\appendix
\section{Response of solder-cap height to volume and pad-size errors}

The height of a solder cap on a copper pillar is set by the solder volume and the radius of the pillar top, so errors in either appear as a scatter of heights among nominally equal pillars. The question is in which direction, and by how much, the height and its scatter move when one parameter or condition is changed.

\subsection{Premises and the propagation formula}

The pad is the flat circular top of the pillar, of radius $a$. Molten solder of volume $V$ covers the whole pad, its contact line is pinned at the rim, and it does not wet the side wall. Gravity is left out and the surface tension is uniform, so by the Young--Laplace law the free surface has constant mean curvature; it is taken to be a spherical cap. The solder keeps its volume on melting and freezing, the cap keeps its shape, and no solder reacts with the copper. The height $h$ runs from the pad to the apex.

For any quantity $q$, the deviation from the nominal value is $\delta q$, the scatter is $\sigma_q=\sqrt{\mathrm{var}(q)}$, and the relative scatter is $\epsilon_q=\sigma_q/q$. The input errors have zero mean and are small, $\epsilon_q\ll1$. Deviations are kept to first order, with coefficients evaluated at the nominal point; to this order the mean height is the nominal height. The results hold under these premises.

The sphere through the rim and the apex has radius $R=(a^2+h^2)/(2h)$. Its cross-section at a depth $z$ below the apex has the area $\pi(2Rz-z^2)$, so
\begin{equation}\label{eq:vol}
V=\int_0^h\pi(2Rz-z^2)\,dz=\frac{\pi h}{6}\,(3a^2+h^2).
\end{equation}
Differentiation gives $\delta V=\frac{\pi}{2}(a^2+h^2)\,\delta h+\pi ah\,\delta a$, or
\begin{equation}\label{eq:dh}
\delta h=\frac{2}{a^2+h^2}\left(\frac{\delta V}{\pi}-ah\,\delta a\right).
\end{equation}
More solder raises the cap, and a wider pad at fixed volume lowers it. Squaring and averaging gives
\begin{equation}\label{eq:cov}
\mathrm{var}(h)=\frac{4}{(a^2+h^2)^2}\left[\frac{\mathrm{var}(V)}{\pi^2}+a^2h^2\,\mathrm{var}(a)-\frac{2ah}{\pi}\,\mathrm{cov}(V,a)\right].
\end{equation}
For independent errors in volume and radius the covariance vanishes, and
\begin{equation}\label{eq:ind}
\mathrm{var}(h)=\frac{4}{(a^2+h^2)^2}\left[\frac{\mathrm{var}(V)}{\pi^2}+a^2h^2\,\mathrm{var}(a)\right].
\end{equation}

With the aspect ratio $x=h/a$, the relative form of Eq.~(\ref{eq:dh}) is
\begin{equation}\label{eq:rel}
\frac{\delta h}{h}=A\,\frac{\delta V}{V}-B\,\frac{\delta a}{a},\qquad A=\frac{3+x^2}{3(1+x^2)},\qquad B=\frac{2}{1+x^2}.
\end{equation}
As $x$ grows from zero to infinity, $A$ falls from $1$ to $1/3$ and $B$ from $2$ to $0$. The two obey $A=(1+B)/3$: stretching all lengths by a small fraction changes the volume by three times that fraction and the height by the fraction itself.

\subsection{Plated caps and the reference case}

Let the solder be plated as a dense cylinder of thickness $t$ in the mask opening that also defines the pillar, so that $V=\pi a^2t$, and let the errors in $t$ and $a$ be independent. Equation~(\ref{eq:vol}) becomes $x^3+3x=6t/a$. The left side increases with $x$, so there is one real root. The substitution $x=2\sinh u$ turns the left side into $2\sinh3u$, whence
\begin{equation}\label{eq:root}
x=\frac{h}{a}=2\sinh\left(\frac13\,\mathrm{arsinh}\,\frac{3t}{a}\right).
\end{equation}
The volume error $\delta V=\pi a^2\delta t+2\pi at\,\delta a$ contains the radius error, and therefore
\begin{equation}\label{eq:mom}
\mathrm{var}(V)=V^2(\epsilon_t^2+4\epsilon_a^2),\qquad \mathrm{cov}(V,a)=2\pi at\,\sigma_a^2.
\end{equation}
Plated caps thus require Eq.~(\ref{eq:cov}) with its covariance term. Inserting $\delta V$ into Eq.~(\ref{eq:dh}) and using $2t-h=ax^3/3$ gives
\begin{equation}\label{eq:S}
\delta h=S_t\,\delta t+S_a\,\delta a,\qquad S_t=\frac{2}{1+x^2},\qquad S_a=\frac{2x^3}{3(1+x^2)}.
\end{equation}
In relative form this reads $\delta h/h=A\,\delta t/t+(1-A)\,\delta a/a$, since $tS_t/h=A$ and $aS_a/h=1-A$. The variance, equal to that from Eqs.~(\ref{eq:cov}) and (\ref{eq:mom}), is
\begin{equation}\label{eq:var}
\sigma_h^2=S_t^2\sigma_t^2+S_a^2\sigma_a^2,
\end{equation}
and the share of it that comes from the thickness is
\begin{equation}\label{eq:w}
w=\frac{S_t^2\sigma_t^2}{\sigma_h^2}=\frac{9\sigma_t^2}{9\sigma_t^2+x^6\sigma_a^2}.
\end{equation}

The reference pillar has a diameter of 20~$\mu$m. The assumed parameters of the model are a solder thickness $t=10$~$\mu$m, a thickness scatter $\sigma_t=0.5$~$\mu$m and a radius scatter $\sigma_a=0.25$~$\mu$m; all numbers below belong to this model. Equation~(\ref{eq:root}) gives $x=1.288$ and $h=12.88$~$\mu$m, so that $A=0.584$, $B=S_t=0.752$ and $S_a=0.536$. The thickness contributes $S_t\sigma_t=0.376$~$\mu$m and the radius $S_a\sigma_a=0.134$~$\mu$m. Together they give $\sigma_h=0.399$~$\mu$m, with $w=0.887$.

Each change starts from this reference, and primes mark changed values. An exponent $p=d\ln y/d\ln q$, taken at the reference, supplies the estimate $y'/y\approx(q'/q)^p$ for the response of $y$ to a finite change of $q$.

\subsection{Change 1: thicker solder at fixed absolute scatter}

The thickness is raised to 12.5~$\mu$m with $a$, $\sigma_t$ and $\sigma_a$ unchanged.

\paragraph{Reasoning.} The height rises with the exponent $A<1$, so by a smaller fraction than the thickness. The estimate is 13.9\,\%, and it is an upper bound because $A$ falls as the cap grows.

A taller cap needs more volume per unit of added height, so the same thickness error moves its apex less. The radius sensitivity moves the other way:
\begin{equation}\label{eq:slopes}
\frac{d\ln S_t}{d\ln x}=-\frac{2x^2}{1+x^2}<0,\qquad \frac{d\ln S_a}{d\ln x}=3-\frac{2x^2}{1+x^2}>0.
\end{equation}
Weighting these slopes with the shares $w$ and $1-w$ gives
\begin{equation}\label{eq:K}
K=\frac{d\ln\sigma_h}{d\ln x}=3(1-w)-\frac{2x^2}{1+x^2}.
\end{equation}
At the reference $K=-0.910$, so the scatter should fall. Since $d\ln x/d\ln t=A$ at fixed radius, its exponent with respect to $t$ is $AK=-0.532$, which predicts a fall of 11.2\,\%.

\paragraph{Calculation.} Equation~(\ref{eq:root}) gives $h'=14.61$~$\mu$m, a rise of 13.4\,\%. The sensitivities become $S_t'=0.638$ and $S_a'=0.663$, and Eq.~(\ref{eq:var}) gives $\sigma_h'=0.360$~$\mu$m, a fall of 9.9\,\%.

By Eqs.~(\ref{eq:w}) and (\ref{eq:K}), $K$ is negative as long as
\begin{equation}\label{eq:min}
x^4(3+x^2)<18\,\sigma_t^2/\sigma_a^2.
\end{equation}
The left side increases with $x$, so the scatter has a single minimum, where the two sides are equal. It lies at $x=1.83$, or $t=19.5$~$\mu$m, with $\sigma_h=0.329$~$\mu$m. Beyond that thickness, more solder increases the scatter.

\subsection{Change 2: thicker solder at fixed relative scatter}

The thickness is again raised to 12.5~$\mu$m, but now the plating error grows in proportion, so that $\epsilon_t$ stays at 5.0\,\%.

\paragraph{Reasoning.} The thickness contribution becomes $S_tt\,\epsilon_t=a\,xA\,\epsilon_t$, and
\begin{equation}
\frac{d(xA)}{dx}=\frac{3+x^4}{3(1+x^2)^2}>0.
\end{equation}
The growth of the error therefore outweighs the loss of sensitivity at every aspect ratio. The radius contribution also grows, by Eq.~(\ref{eq:slopes}), so the scatter must rise. The proportionality $\sigma_t\propto t$ adds $w$ to the exponent of Change~1, giving $AK+w=0.356$ and an estimated rise of 8.3\,\%.

\paragraph{Calculation.} With $\sigma_t'=0.625$~$\mu$m and the sensitivities of Change~1, Eq.~(\ref{eq:var}) gives $\sigma_h'=0.432$~$\mu$m, a rise of 8.2\,\%. The same added thickness thus lowers or raises the height scatter, according to whether the absolute or the relative plating error is held fixed.

The height scatter $\sigma_h$ from Eq.~(\ref{eq:var}) is plotted against the solder thickness for fixed $\sigma_t=0.5$~$\mu$m and for fixed $\epsilon_t=5.0$\,\%, both with $a=10$~$\mu$m and $\sigma_a=0.25$~$\mu$m. The curves cross at the reference thickness with slopes of opposite sign. At fixed $\epsilon_t$ the scatter rises throughout, whereas at fixed $\sigma_t$ it falls to a shallow minimum at $t=19.5$~$\mu$m and then rises slowly.

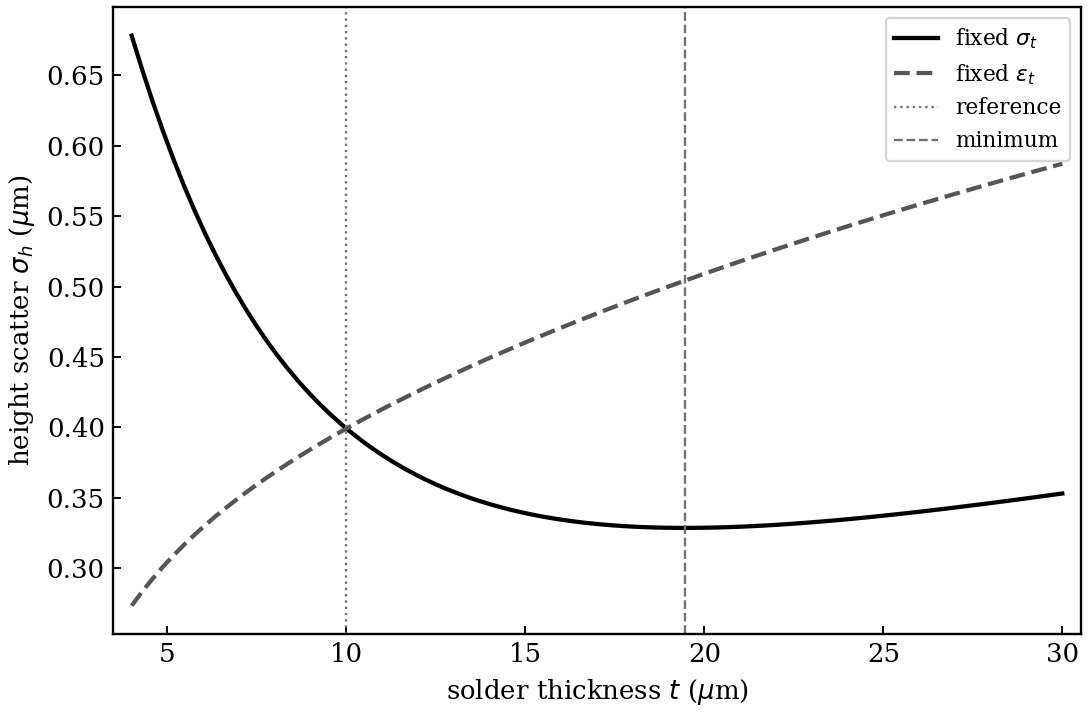

\subsection{Change 3: a narrower pillar}

The diameter is reduced to 16~$\mu$m with $t$, $\sigma_t$ and $\sigma_a$ unchanged.

\paragraph{Reasoning.} A narrower pad pushes a given volume upward, with the exponent $-B$. A narrower opening also holds less solder, which adds twice the exponent $A$. The sum equals $1-A$ and is positive, so the plated cap should become lower, by an estimated 8.9\,\%. If the volume were held fixed, the first effect would act alone and the cap would rise by an estimated 18.3\,\%.

The sensitivities in Eq.~(\ref{eq:var}) depend on $t$ and $a$ through the ratio $t/a$. The new ratio, 1.25, equals that of Change~1. The new cap is therefore a scaled copy of the cap of Change~1 and should have the same absolute scatter.

\paragraph{Calculation.} Equation~(\ref{eq:root}) gives $h'=11.69$~$\mu$m, a fall of 9.3\,\%. For fixed volume, $t$ is replaced by $t\,(a/a')^2$ and the height is 14.70~$\mu$m, a rise of 14.1\,\%. The plated cap has $\sigma_h'=0.360$~$\mu$m, as predicted. Its relative scatter is 3.08\,\%, against 2.46\,\% in Change~1; the ratio of the two is $a/a'$.

\subsection{Change 4: one tolerance is halved}

Either $\sigma_t$ or $\sigma_a$ is halved, with the nominal geometry unchanged.

\paragraph{Reasoning.} The sensitivities and the mean height stay as they are. Halving an input scatter removes three quarters of its share of the variance, so
\begin{equation}
\frac{\sigma_h'}{\sigma_h}=\sqrt{1-\tfrac34w}\quad\mbox{or}\quad\frac{\sigma_h'}{\sigma_h}=\sqrt{1-\tfrac34(1-w)}
\end{equation}
for thickness and radius respectively. Halving the thickness scatter gains more when $w>1/2$, that is, when $\sigma_a<3\sigma_t/x^3$. This threshold is 0.702~$\mu$m, above the reference radius scatter. The predicted factors are 0.578 for the thickness and 0.957 for the radius.

\paragraph{Calculation.} Equation~(\ref{eq:var}) gives $\sigma_h'=0.231$~$\mu$m with $\sigma_t$ halved and 0.382~$\mu$m with $\sigma_a$ halved. No reduction of the radius error can bring the scatter below the thickness contribution of 0.376~$\mu$m.

\subsection{Change 5: a volume independent of the pad}

The solder is supplied as a separate dose whose volume is independent of the pad radius. The nominal values and the variances of $V$ and $a$ remain those of the reference, so the change consists in removing the covariance.

\paragraph{Reasoning.} On a plated pillar, a pad that is too wide also receives too much solder, and the two effects on the height partly cancel. Removing the covariance removes this cancellation, so the scatter must rise. The relative variance $\epsilon_h^2$ changes from $A^2\epsilon_t^2+(1-A)^2\epsilon_a^2$ to $A^2(\epsilon_t^2+4\epsilon_a^2)+B^2\epsilon_a^2$, where $4\epsilon_a^2$ accounts for the part of $\mathrm{var}(V)$ that came from the radius. Hence
\begin{equation}
\frac{\sigma_h'}{\sigma_h}=\sqrt{w+(1-w)\,G},\qquad G=\frac{(3+x^2)^2+9}{x^4}>1.
\end{equation}
With $G=11.2$ the predicted factor is 1.46.

\paragraph{Calculation.} The reference volume is 3142~$\mu$m$^3$, and Eq.~(\ref{eq:mom}) gives $\sigma_V=222$~$\mu$m$^3$. Equation~(\ref{eq:ind}) now applies and yields $\sigma_h'=0.584$~$\mu$m, a rise of 46.4\,\%. It follows that applying Eq.~(\ref{eq:ind}) to the plated reference caps, with their total volume variance, would overstate their height scatter by this same percentage.

\subsection{Change 6: a thickness that depends on the opening}

Let wider openings plate thinner, according to the model law $t=\tau\,(a_0/a)^n$ with $n\ge0$. Here $a_0$ is the nominal radius, and $\tau$ is independent of $a$ and has the mean and scatter of the reference thickness. The reference is $n=0$; at $n=2$ the deposited volume does not depend on the opening.

\paragraph{Reasoning.} Since $\delta t/t=\delta\tau/\tau-n\,\delta a/a$, the relative form of Eq.~(\ref{eq:S}) gives
\begin{equation}\label{eq:n}
\epsilon_h^2=A^2\epsilon_\tau^2+(1-A-nA)^2\epsilon_a^2.
\end{equation}
At $n=0$ a wider pillar carries a taller cap, and thinner plating offsets this. The scatter should first fall, by the factor $\sqrt w=0.942$, until the radius term vanishes at
\begin{equation}
n_*=\frac{1-A}{A}=\frac{2x^2}{3+x^2}.
\end{equation}
It returns to its reference value at $n=2n_*$ and then rises further. The case $n=2$ lies beyond this point if $x^2<3$. The reference cap meets that condition, so $n=2$ should increase the scatter.

\paragraph{Calculation.} The optimum is $n_*=0.712$, where Eq.~(\ref{eq:n}) gives $\sigma_h'=0.376$~$\mu$m. At $n=2$ the radius coefficient is $1-A-nA=-B$, and $\sigma_h'=0.447$~$\mu$m, a rise of 12.0\,\%. Here $V=\pi a_0^2\tau$ is independent of $a$, and Eq.~(\ref{eq:ind}) with $\sigma_V=\pi a_0^2\sigma_\tau$ gives the same value. Compared with the reference, these caps have a smaller volume scatter and a larger height scatter.

\subsection{Change 7: correlated copper and solder thicknesses}

The whole bump has the height $H=L+h$, where $L$ is the height of the copper. Let $L$ have an assumed scatter $\sigma_L=0.6$~$\mu$m and be independent of $a$. Its correlation coefficient $\rho$ with the solder thickness is changed from $0$ to $\pm1$.

\paragraph{Reasoning.} From $\delta H=\delta L+S_t\,\delta t+S_a\,\delta a$ it follows that
\begin{equation}\label{eq:H}
\sigma_H^2=\sigma_L^2+\sigma_h^2+2\rho\,S_t\sigma_t\sigma_L.
\end{equation}
Because $S_t>0$, a positive correlation puts tall caps on tall pillars and raises the scatter, while a negative one lowers it. The variance changes by the fraction $0.869\,\rho$ of its uncorrelated value. Since $2S_t\sigma_t\sigma_L\le\sigma_L^2+S_t^2\sigma_t^2<\sigma_L^2+\sigma_h^2$, the scatter grows by less than a factor $\sqrt2$.

\paragraph{Calculation.} Equation~(\ref{eq:H}) gives $\sigma_H=0.721$~$\mu$m at $\rho=0$, 0.985~$\mu$m at $\rho=1$ and 0.261~$\mu$m at $\rho=-1$. The whole bump scatters less than its cap alone when $\rho<-\sigma_L/(2S_t\sigma_t)=-0.798$.

\subsection{Test of the linearisation and comparison}

To test the first-order step, let the two independent inputs be uniformly distributed within $\pm\sqrt3\,\sigma$ of their nominal values, which gives them the stated variances. Integrating the height from Eq.~(\ref{eq:root}) and its square over this distribution gives $\sigma_h=0.3996$~$\mu$m for the reference, against 0.3993~$\mu$m from Eq.~(\ref{eq:var}). For Change~5, with $t$ replaced by $V/(\pi a^2)$, the integration gives 0.5852~$\mu$m, against 0.5845~$\mu$m from Eq.~(\ref{eq:ind}). Both pairs agree to within 1\,\%.

The responses of the cap scatter are as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
Case & $\sigma_h$ ($\mu$m) & $\sigma_h'/\sigma_h$\\
\hline
Reference & 0.399 & 1\\
1: thicker, $\sigma_t$ fixed & 0.360 & 0.90\\
2: thicker, $\epsilon_t$ fixed & 0.432 & 1.08\\
3: narrower pillar & 0.360 & 0.90\\
4: $\sigma_t$ halved & 0.231 & 0.58\\
4: $\sigma_a$ halved & 0.382 & 0.96\\
5: independent volume & 0.584 & 1.46\\
6: $n=n_*$ & 0.376 & 0.94\\
6: $n=2$ & 0.447 & 1.12\\
\hline
\end{tabular}
\end{center}
Among these cases, halving the thickness scatter gives the largest reduction, and removing the covariance between volume and radius gives the largest increase.